# Reading a junction shift in a sputter depth profile

The calculated profiles below show a 4.2 nm box-shaped dopant layer, broadened by ion-beam mixing (an exponential response of length $w$) and roughness (a Gaussian of standard deviation $\sigma$). The apparent junction is where the trailing side reaches the background level.

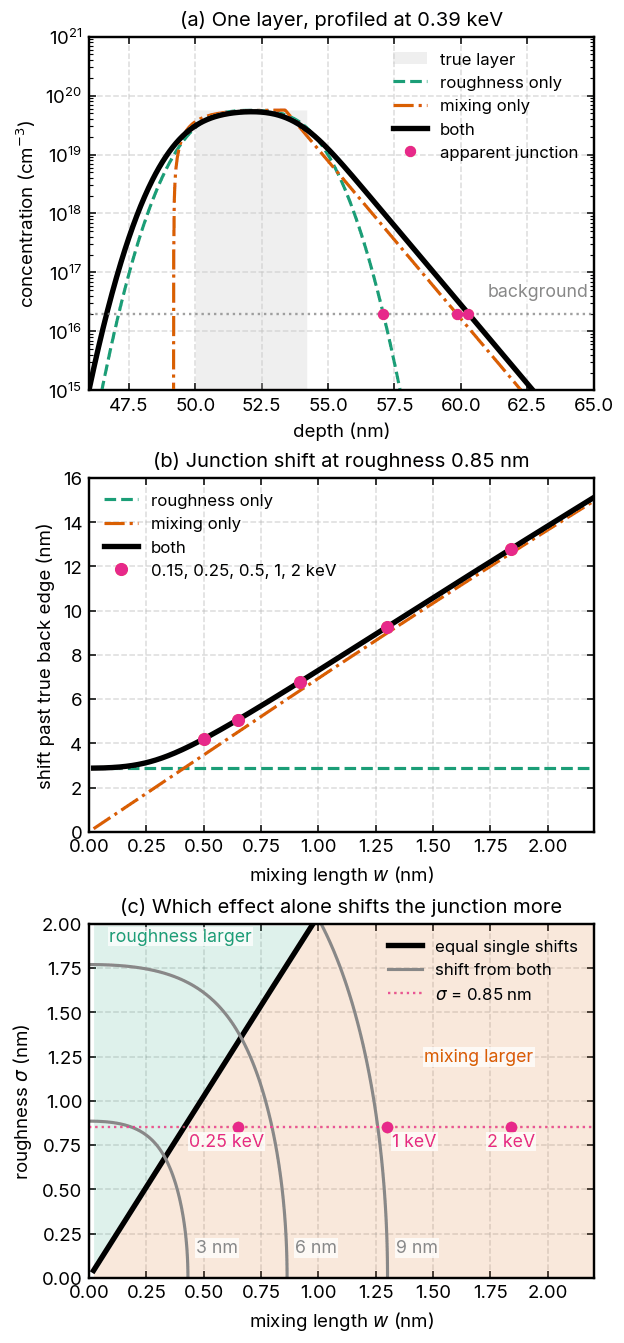

## From tail shape to shift

**Panel (a): find the mixing length.** On the logarithmic axis, an exponential tail is straight and a Gaussian one keeps steepening. Measure the depth over which the black tail falls from $10^{18}$ to $10^{15}$ cm⁻³ and divide by $\ln 1000 \approx 6.9$. You should get $w \approx 0.8$ nm.

The orange tail runs parallel to the black one. Deep in the tail, Gaussian smoothing multiplies an exponential by a constant, $e^{\sigma^2/2w^2}$, so it moves the line without changing its slope. The displacement is

$$\frac{\sigma^2}{2w}=\frac{0.85^2}{2(0.81)}\approx0.45\ \text{nm}.$$

Check it against the two rightmost magenta points.

**Panel (b): vary the mixing.** The black–orange gap narrows to the right, as $\sigma^2/2w$ requires. To the left, that expression would diverge, but the black curve settles onto the teal line: the junction now lies on the Gaussian flank, before an exponential tail takes over. On that plateau, shortening $w$ further gains almost nothing: roughness alone holds the junction 2.9 nm past the true back edge.

## From shift to a map

**Panel (c): vary the roughness too.** Panel (b) supplies the boundary's slope. Mixing alone shifts the junction by about $7w$; roughness alone shifts it by $2.9/0.85 \approx 3.4\sigma$. Equal shifts need $\sigma/w \approx 7/3.4 \approx 2$.

The grey contours show what is worth improving. Where one is nearly vertical, reducing $\sigma$ barely moves the junction; where it is nearly horizontal, reducing $w$ barely does.

Now follow the dotted line to the black boundary and read $w$. With this model's scaling, $w=1.3\sqrt{E}$ ($w$ in nm, $E$ in keV), the crossing corresponds to about 0.1 keV. Below that energy, roughness alone would shift this junction more than mixing alone.

Run time: the calculation behind this needed 0.12 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
